# Two air temperatures and the case-to-board shunt

A copper lid sits on a chip, and its rim is glued to an organic substrate. The rim gives heat a direct path between lid and board that the two-resistor package model leaves out. With one ambient temperature there is a balance at which this omission costs nothing:

$$\frac{R_{JC}}{R_{CA}}=\frac{R_{JB}}{R_{BA}} .$$

The assumption examined here is the common ambient. The lid cooler and the board are now given air at different temperatures.

## Network and conventions

The model is in steady state and has three nodes, each at one temperature: junction $J$, lid (case) $C$ and board $B$. All resistances are positive and independent of temperature.

- $R_{JC}$ and $R_{JB}$ link the junction to lid and board.
- $R_{CA}$ links the lid to its air at $T_1$, and $R_{BA}$ links the board to its air at $T_2$.
- $R_S$ is the shunt through the rim, between lid and board.
- The power $P>0$ enters at the junction alone.

The air difference is $\delta=T_2-T_1$, positive when the board air is warmer. The shunt flow $Q$ is positive from lid to board. Four abbreviations keep the algebra short:

$$R_1=R_{JC}+R_{CA},\qquad R_2=R_{JB}+R_{BA},\qquad \Sigma=R_1+R_2,\qquad \theta_0=\frac{R_1R_2}{\Sigma}.$$

Here $\theta_0$ is the junction-to-ambient resistance $\theta_{JA}$ of the two-resistor model with its two paths to a common ambient.

## Where the assumption enters

Remove the shunt for a moment. Each path is then a divider:

$$T_C=T_1+\frac{R_{CA}}{R_1}(T_J-T_1),\qquad T_B=T_2+\frac{R_{BA}}{R_2}(T_J-T_2).$$

If $T_1=T_2$, both dividers start from the same temperature and span the same drop. Lid and board are then equally warm when $R_{CA}/R_1=R_{BA}/R_2$, which is the balance condition. A resistor joining two equally warm nodes carries no heat, so adding the rim changes nothing.

The common ambient is used twice in this argument: for the starting temperature and for the drop. With $T_1\neq T_2$, equal divider ratios no longer give equal temperatures.

## Step 1: the temperature difference that drives the shunt

Without the shunt, the heat balance at the junction is

$$\frac{T_J-T_1}{R_1}+\frac{T_J-T_2}{R_2}=P .$$

Its solution, measured from either air temperature, is

$$T_J-T_1=\frac{R_1(R_2P+\delta)}{\Sigma},\qquad T_J-T_2=\frac{R_2(R_1P-\delta)}{\Sigma}.$$

Insert these into the dividers and subtract:

$$T_C-T_B=-\delta+\frac{R_{CA}(R_2P+\delta)-R_{BA}(R_1P-\delta)}{\Sigma}.$$

Collecting the terms in $P$ and $\delta$ gives

$$T_C-T_B=XP-m\delta,\qquad X=\frac{R_{CA}R_{JB}-R_{JC}R_{BA}}{\Sigma},\qquad m=\frac{R_{JC}+R_{JB}}{\Sigma}.$$

The quantity $X$ measures the imbalance and is zero at balance. The fraction $m$ lies between 0 and 1, so the term $m\delta$ survives at balance.

## Step 2: the shunt flow

Now connect the rim. It takes $Q$ out of the lid node and puts $Q$ into the board node. By superposition, this adds temperature changes $t_J$, $t_C$ and $t_B$ to the solution of step 1, while the air temperatures stay fixed.

The extra heat placed at $B$ returns to $C$ by two routes. A part $i_J$ runs through the junction, where no extra power enters. The rest, $i_A$, is an increase in the heat given to the board air, matched by an equal decrease in the heat given to the lid air. Both routes span $t_B-t_C$:

$$i_J(R_{JB}+R_{JC})=i_A(R_{BA}+R_{CA})=t_B-t_C,\qquad i_J+i_A=Q .$$

Therefore

$$i_A=mQ,\qquad t_B-t_C=R_pQ,\qquad R_p=\frac{(R_{JC}+R_{JB})(R_{CA}+R_{BA})}{\Sigma}.$$

The rim itself obeys $R_SQ=(XP-m\delta)-R_pQ$, so

$$Q=\frac{XP-m\delta}{R_S+R_p}.$$

## Step 3: the junction temperature

The lid changes by $t_C=-i_AR_{CA}$, and the junction by $t_J=t_C+i_JR_{JC}$. With the two partial flows inserted,

$$t_J=\frac{Q}{\Sigma}\left[R_{JC}(R_{CA}+R_{BA})-R_{CA}(R_{JC}+R_{JB})\right]=-XQ .$$

Adding this to step 1 gives the complete result:

$$T_J-T_1=\theta_0P-\frac{X^2P}{R_S+R_p}+\delta\left[\frac{R_1}{\Sigma}+\frac{Xm}{R_S+R_p}\right].$$

The first two terms are the common-ambient result. The second is negative whenever $X\neq0$, so with one air temperature any shunt of finite resistance lowers $\theta_{JA}$ away from balance.

The bracket is the correction for unequal air temperatures. Because the network is linear, the first correction in $\delta$ is also the whole correction. Its two parts have different origins:

- $R_1\delta/\Sigma$ is present without a shunt. It is the pull of the board air on the junction.
- $Xm\delta/(R_S+R_p)$ comes from the shunt and vanishes at balance.

## What survives of the balance condition

At $X=0$ the two claims of the common-ambient result part ways. The shunt does carry heat:

$$Q=-\frac{m\delta}{R_S+R_p},\qquad m=\frac{R_{JC}}{R_{JC}+R_{CA}}\quad\text{at balance}.$$

This flow does not depend on $P$. Yet $t_J=-XQ=0$, so the junction temperature is the same with and without the rim. For the junction, the shunt may still be left out at balance, provided that each path is tied to its own air temperature.

Away from balance, the sign of the shunt effect can reverse. The change $t_J=-XQ$ is positive when $X$ and $Q$ have opposite signs. For $\delta>0$ this requires $X>0$ and

$$\delta>\delta^*=\frac{XP}{m}=\frac{R_{CA}R_{JB}-R_{JC}R_{BA}}{R_{JC}+R_{JB}}\,P .$$

The rim then carries heat from the board into the lid and warms the junction.

The definition of $\theta_{JA}$ matters here. The quotient $(T_J-T_1)/P$ contains the correction in $\delta$ and can rise when the shunt is added. The slope at fixed air temperatures,

$$\frac{\partial T_J}{\partial P}=\theta_0-\frac{X^2}{R_S+R_p},$$

does not contain $\delta$, and a shunt never raises it.

## Size of the correction for a glued lid

The following numbers describe a model package. The operating point is $P$ = 100 W with board air 25 K warmer than lid air. The assumed resistances are $R_{JC}$ = 0.2 K/W, $R_{CA}$ = 0.3 K/W and $R_{JB}$ = 2 K/W.

For the shunt, assume a square lid with an outer side of 50 mm and a rim 5 mm wide. The glued area is the outer square minus the inner one, $A=4w(L-w)$ = 900 mm², with side $L$ and rim width $w$. Heat crosses two layers in series below the rim:

- adhesive, with an assumed thickness of 0.2 mm and an assumed conductivity of 1 W/(m K);
- organic substrate, with an assumed thickness of 1 mm and an assumed through-thickness conductivity of 0.5 W/(m K).

The lid, including its rim, is one node at one temperature, and the solder joints belong to the board node. With one-dimensional conduction through the glued area, the sum of thickness over conductivity times area gives $R_S$ = 2.44 K/W.

Two board designs are compared. The first has the balanced value $R_{BA}=R_{JB}R_{CA}/R_{JC}$. The second has better board cooling, with an assumed $R_{BA}$ of 2 K/W.

| Quantity | Balanced board | Better-cooled board |
|---|---|---|
| $R_{BA}$ (K/W) | 3 | 2 |
| $Q$, equal air temperatures (W) | 0 | 1.25 |
| $Q$, unequal air temperatures (W) | −2.66 | −2.18 |
| $t_J$ due to rim, equal air temperatures (K) | 0 | −0.0553 |
| $t_J$ due to rim, unequal air temperatures (K) | 0 | 0.0969 |
| $R_1\delta/\Sigma$, without rim (K) | 2.27 | 2.78 |

**Balanced board.** The rim carries 2.66 W upward into the lid. Without the rim, the junction sends $(R_1P-\delta)/\Sigma$ = 4.55 W down the board path. The neglected flow is thus more than half of the flow that the two-resistor model assigns to that path. The lid cooler receives an extra $-mQ$ = 1.06 W, and the board air receives that much less. The junction temperature does not change.

**Better-cooled board.** The threshold is $\delta^*$ = 9.09 K, which the air difference exceeds. With equal air temperatures the rim would cool the junction slightly. With unequal ones it warms the junction by 0.0969 K.

This increase is less than a tenth of the direct pull of the board air. Together, the two parts of the correction in $\delta$ raise the junction by 2.93 K, which adds 0.0293 K/W to the quotient $(T_J-T_1)/P$. For comparison, $\theta_0$ is 0.444 K/W.

The layer data of the rim do not alter this ranking. In the second design $XP-m\delta$ is negative, so the warming $-XQ$ grows as $R_S$ falls. Its upper bound, at $R_S\to0$, is 0.307 K, still below a fifth of the direct pull.

## Two balances in place of one

With a common ambient, one condition makes both $Q$ and $t_J$ vanish. With two air temperatures, there are two separate conditions. The junction is insensitive to the shunt at $X=0$, as before. The shunt flow vanishes at $XP=m\delta$, or

$$R_{BA}=\frac{R_{CA}R_{JB}-(R_{JC}+R_{JB})\,\delta/P}{R_{JC}} .$$

At this second value $t_J=-XQ$ is also zero. For the model package it is 0.250 K/W, against 3 K/W for the first condition. Between the two values, $X>0$ and $Q<0$, so the rim warms the junction. Below the lower value both are positive, and above the upper value both are negative, so there the rim cools it.

The curve of $t_J$ against $R_{BA}$ crosses zero twice, at the two marked balances, and is positive only between them. It is drawn for the model package with $P$ = 100 W, $\delta$ = 25 K and $R_S$ = 2.44 K/W, while $R_{JC}$, $R_{CA}$ and $R_{JB}$ keep their values from above.

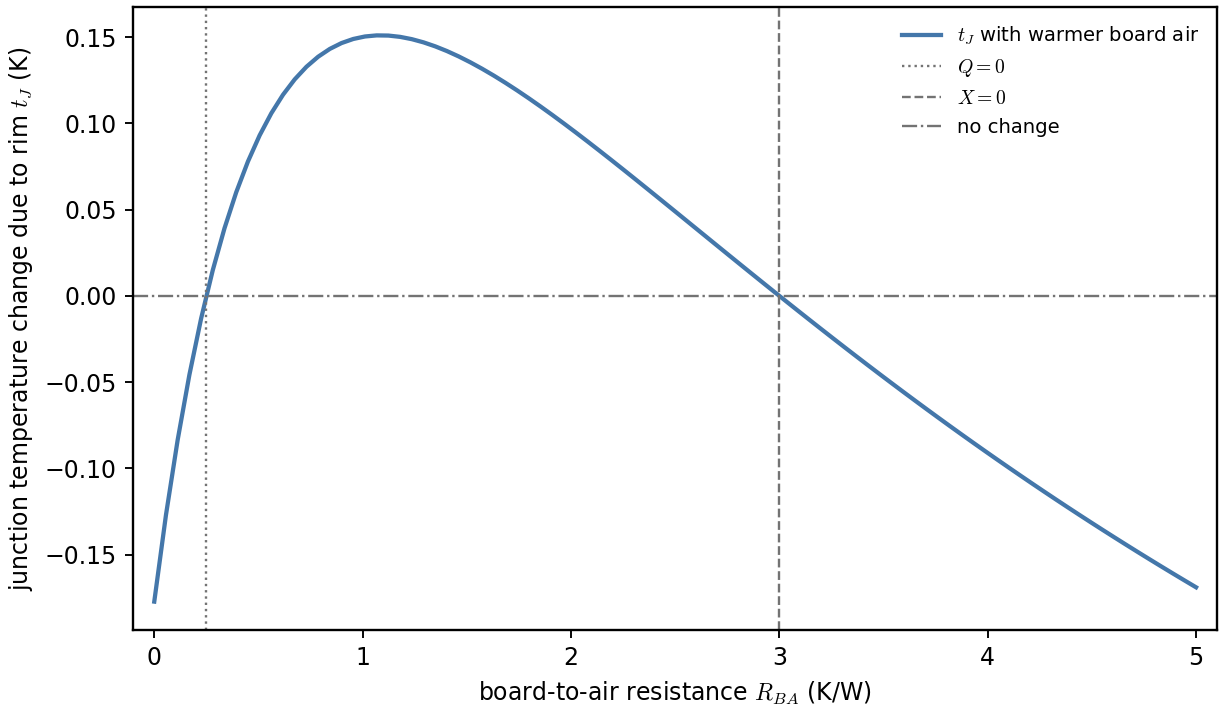

These results set the order of work for such a package:

1. Tie $R_{CA}$ and $R_{BA}$ to their own air temperatures. In the model package this captures the larger part of the correction to $T_J$.
2. Compute $X$ and $XP-m\delta$. Their signs show whether the rim warms or cools the junction.
3. Keep $R_S$ in the network when the heat loads of lid cooler and board are wanted, even at balance, because $Q$ is not zero there when $\delta\neq0$.